## Where does the power of $z$ in the tail of an image-potential state come from?

**Question.** I am modelling an image-potential state on Cu(100). Outside the surface I use the potential $-1/(4z)$ in atomic units. Since the potential vanishes at large $z$, I wrote the tail as $e^{-\kappa z}$, but a colleague says there is a power of $z$ in front. How does one derive that power, is the series that follows it convergent, and how much does it change the density ratio between 1 nm and 2 nm?

---

**Answer.** The tail is $z^{1/(4\kappa)}e^{-\kappa z}$ times a factor that tends to 1. The series for that factor diverges unless it terminates, but its partial sums come with an error bound. I derive this for a slightly more general equation and then put in your surface.

### Premises

Hartree atomic units are used, with lengths in bohr ($a_0$) and energies in hartree. The equation, on a half-line reaching to infinity, is

$$u''=Q\,u,\qquad Q(r)=\kappa^2-\frac{2Z}{r}+\frac{l(l+1)}{r^2},\qquad \kappa=\sqrt{2I}, \tag{1}$$

with binding energy $I>0$, $Z\ge 0$ and $l$ a non-negative integer. Define

$$\nu=\frac{Z}{\kappa},\qquad c=\nu(\nu-1)-l(l+1)=(\nu+l)(\nu-l-1).$$

The notation $f\sim g$ means $f/g\to1$ as $r\to\infty$.

Infinity is a regular singular point of $u''=Qu$ if and only if $r^2Q$ is analytic in $1/r$ there. Here $r^2Q$ grows as $\kappa^2r^2$, so the point is irregular, and an exponential ansatz replaces the Frobenius series.

### Step 1: find the exponent

Put $u=e^{S}$ and $p=S'$. Then $u''=(p'+p^2)u$, so (1) becomes

$$p'+p^2=Q .$$

Try $p=p_0+p_1/r+p_2/r^2+\dots$ and match powers of $1/r$:

- order $r^0$: $p_0^2=\kappa^2$, and the decaying branch is $p_0=-\kappa$;
- order $r^{-1}$: $2p_0p_1=-2Z$, so $p_1=Z/\kappa=\nu$;
- order $r^{-2}$: $-p_1+p_1^2+2p_0p_2=l(l+1)$, so $p_2=c/(2\kappa)$.

Integrating term by term,

$$S=\text{const}-\kappa r+\nu\ln r-\frac{c}{2\kappa r}+\dots$$

The first non-constant term gives the controlling factor $e^{-\kappa r}$. The $1/r$ term of $p$ integrates to a logarithm, which becomes the power $r^{\nu}$. So far this is formal. The next step proves that a solution with this behaviour exists.

### Step 2: prove it

Write $u=g\,h$ with $g=r^{\nu}e^{-\kappa r}$. Since $g'/g=-\kappa+\nu/r$,

$$\frac{g''}{g}=\left(\frac{g'}{g}\right)^2+\left(\frac{g'}{g}\right)'=\kappa^2-\frac{2Z}{r}+\frac{\nu(\nu-1)}{r^2}=Q+\frac{c}{r^2}.$$

Equation (1) therefore turns into

$$h''+2\left(-\kappa+\frac{\nu}{r}\right)h'+\frac{c}{r^2}h=0
\quad\Longleftrightarrow\quad (g^2h')'=-\frac{c}{r^2}\,g^2h. \tag{2}$$

Integrate twice inward from infinity, with $g^2h'\to0$ and $h\to1$:

$$h(r)=1-c\int_r^\infty K(r,s)\,\frac{h(s)}{s^2}\,ds,\qquad K(r,s)=\int_r^s\frac{g^2(s)}{g^2(t)}\,dt. \tag{3}$$

Choose $R>0$ with $R\ge 2\nu/\kappa$ and $R\ge 2|c|/\kappa$. For $R\le t\le s$,

$$\frac{g^2(s)}{g^2(t)}=\exp\int_t^s\left(-2\kappa+\frac{2\nu}{x}\right)dx\le e^{-\kappa(s-t)},$$

because $2\nu/x\le\kappa$ there. Hence $0\le K\le1/\kappa$.

On bounded continuous functions on $[R,\infty)$ with the supremum norm, the right side of (3) is then a contraction with constant at most $|c|/(\kappa R)\le\tfrac12$. By Banach's fixed-point theorem, (3) has one bounded solution $h$, and $\sup|h|\le1+\tfrac12\sup|h|$ gives $|h|\le2$. Differentiating (3), with $K(r,r)=0$, gives

$$h'(r)=\frac{c}{g^2(r)}\int_r^\infty g^2(s)\frac{h(s)}{s^2}\,ds,$$

and a second differentiation returns (2). So $u=gh$ solves (1). Inserting $|h|\le2$ in (3) yields $|h-1|\le 2|c|/(\kappa r)$, that is,

$$\boxed{\,u(r)=r^{Z/\kappa}\,e^{-\kappa r}\left[1+O(1/r)\right]\,} \tag{4}$$

**Is this the bound state's tail?** Take $r_0$ so large that $h>0$ beyond it. A second solution is $v=u\int_{r_0}^r dt/u^2$. By l'Hôpital's rule,

$$\lim_{r\to\infty}\frac{\int_{r_0}^r u^{-2}dt}{g^{-2}}=\lim_{r\to\infty}\frac{h^{-2}}{2\kappa-2\nu/r}=\frac1{2\kappa},$$

so $v\sim r^{-\nu}e^{\kappa r}/(2\kappa)$, which grows. Any solution of (1) that tends to zero is therefore a constant multiple of (4).

### Step 3: the series and its divergence

Insert $h=\sum_j a_jr^{-j}$, $a_0=1$, into (2). The coefficient of $r^{-j-2}$ is

$$2\kappa(j+1)a_{j+1}+\left[j(j+1)-2\nu j+c\right]a_j=0 .$$

The bracket equals $(\nu-j)(\nu-j-1)-l(l+1)$, which factorises:

$$a_{j+1}=-\frac{(\nu-j+l)(\nu-j-l-1)}{2\kappa(j+1)}\,a_j. \tag{5}$$

In particular $a_1=-c/(2\kappa)$, in agreement with the last term of $S$ in Step 1.

If no factor vanishes, $a_{j+1}/a_j\sim-j/(2\kappa)$ as $j\to\infty$. The ratio of successive terms, $a_{j+1}/(a_jr)$, then grows without bound at every fixed $r$, and the series diverges.

A factor vanishes for some $j\ge0$ if and only if $\nu$ is an integer. For $l=0$ and $\nu=n\ge1$ the sum stops at $j=n-1$, and $u=e^{-\kappa r}(r^n+\dots+a_{n-1}r)$ vanishes at $r=0$. With $Z=\tfrac14$ this means $\kappa=1/(4n)$ and $I=1/(32n^2)$: these are bound states of the image potential with a hard wall at $z=0$.

**What a partial sum is worth.** Let $h_N=\sum_{j\le N}a_jr^{-j}$ and $\delta=h-h_N$. By (5), inserting $h_N$ in the left side of (2) leaves

$$\rho_N=-2\kappa(N+1)\,a_{N+1}\,r^{-N-2}.$$

Hence $(g^2\delta')'=-g^2(c\,\delta/r^2+\rho_N)$. Both $\delta$ and $g^2\delta'$ tend to zero at infinity, since $h'$ and $h_N'$ are bounded there. The same double integration as before gives

$$\delta(r)=-\int_r^\infty K(r,s)\left[\frac{c\,\delta(s)}{s^2}+\rho_N(s)\right]ds .$$

Let $M=\sup_{s\ge r}|\delta(s)|$ with $r\ge R$. Using $K\le1/\kappa$,

$$M\le\frac{|c|}{\kappa r}M+2|a_{N+1}|r^{-N-1}\le\frac M2+2|a_{N+1}|r^{-N-1},$$

and therefore

$$|h(r)-h_N(r)|\le\frac{4|a_{N+1}|}{r^{N+1}}\qquad(r\ge R). \tag{6}$$

So the series is asymptotic to $h$ even when it diverges: at fixed $N$, the error falls at least as fast as $r^{-N-1}$.

### Your surface in numbers

Take motion along the surface normal with the free-electron mass and no parallel momentum, and let $z$ be measured from the image plane. I assume that the potential is $-1/(4z)$ from 1 nm outward; what happens closer in enters through the energy and an overall constant. Then

$$-\tfrac12u''-\frac{u}{4z}=-I\,u\quad\Longrightarrow\quad u''=\left[2I-\frac{1}{2z}\right]u .$$

This is (1) with $Z=\tfrac14$ and $l=0$, so $\nu=1/(4\kappa)$.

For the energy, take a model state at an assumed 4.1 eV above the Fermi level. The compiled work function of Cu(100) is 4.73 eV (Patra 2017), which places the vacuum level that far above the Fermi level. The difference is the binding energy:

| quantity | value |
|---|---|
| $I$ | 0.630 eV |
| $\kappa=\sqrt{2I}$ | 0.215 $a_0^{-1}$ |
| $\nu=1/(4\kappa)$ | 1.16 |
| $a_1=-\nu(\nu-1)/(2\kappa)$ | −0.437 $a_0$ |
| $a_2=-(\nu-1)(\nu-2)a_1/(4\kappa)$ | −0.0688 $a_0^2$ |
| smallest allowed $R$ | 0.571 nm |

Here $\nu$ lies between 1 and 2, so the series does not terminate. Both distances exceed $R$, so (6) applies. With $z_1=$ 1 nm and $z_2=$ 2 nm, the density ratio through $N=1$ is

$$\frac{|u(z_2)|^2}{|u(z_1)|^2}\approx e^{-2\kappa(z_2-z_1)}\left(\frac{z_2}{z_1}\right)^{2\nu}\left(\frac{1+a_1/z_2}{1+a_1/z_1}\right)^2 .$$

The three factors are:

- exponential: 2.94 × 10⁻⁴;
- power: 5.01;
- first correction: 1.024.

Their product is 0.001505. Applying (6) with $N=1$ at both distances confines the model's ratio to the interval from 0.001502 to 0.001508. Your pure exponential misses the power, and with it a factor of 5.01 in the density ratio.

The plot below shows both forms of the density ratio as $z_2$ moves outward, with $z_1=$ 1 nm and $I=$ 0.630 eV held fixed. The curves start together at $z_2=z_1$, and the pure exponential then falls further and further below the ratio that includes the power and the first correction.

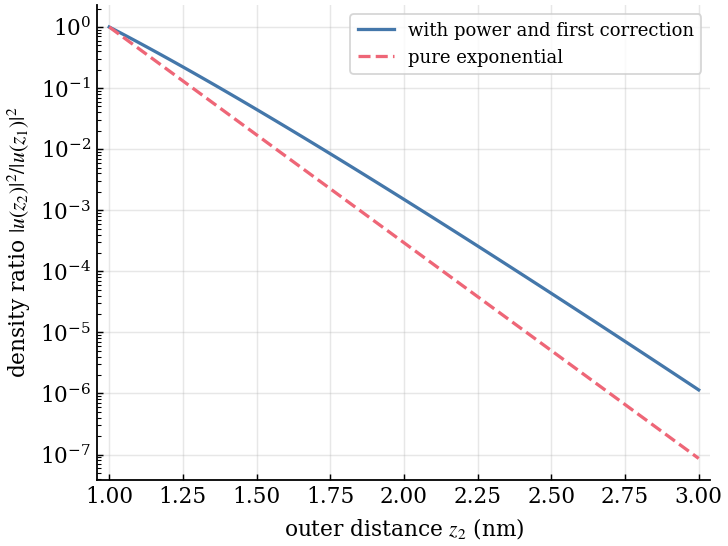

